Eight heavy atoms sitting close together scatter a long sound wave in step, each up to $N=8$ times as strongly as it would alone. $G$ is the gain actually reached. The curves are calculated for weak scatterers in silicon, with one fixed sound speed. The three clusters have the same shape but different sizes, the two larger ones being imagined enlargements. Cover the legend: which solid curve belongs to the largest cluster, and what is the size ratio between neighbouring curves?

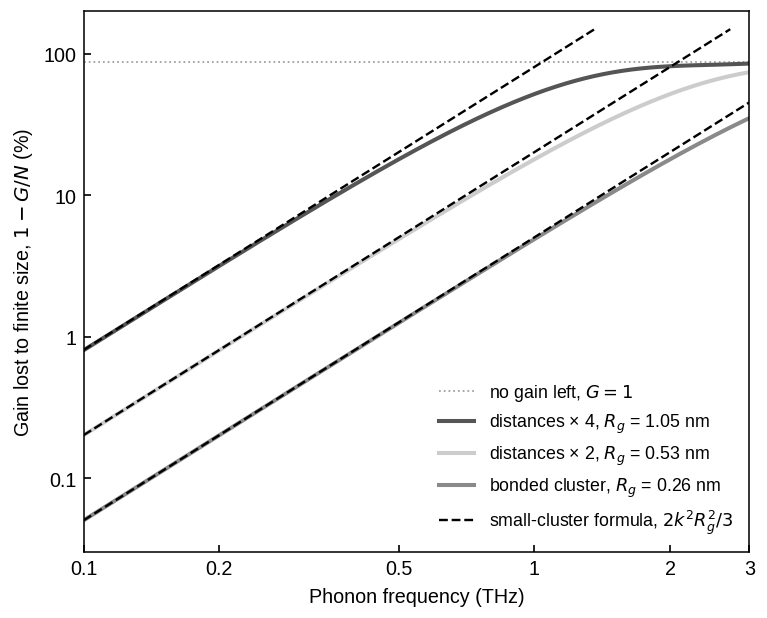

**Reasoning.** Atoms farther apart fall out of step sooner, so at a given frequency the largest cluster loses most: the top curve.

For the ratio, move horizontally at 10 % loss. The top curve gets there near 0.36 THz, the middle one near 0.72 THz. Only distance divided by wavelength matters, so half the frequency means twice the size. The step to the lowest curve is the same.

On the straight parts, doubling the frequency quadruples the loss: it grows as (size × frequency)². The horizontal shift still works where the curves bend.

**Now use it.** Enlarge the smallest cluster eightfold. What does it lose at 0.375 THz? Since $8\times0.375=3$, read the lowest solid curve at the right edge. The dashed line there, which continues the square law, gives too much.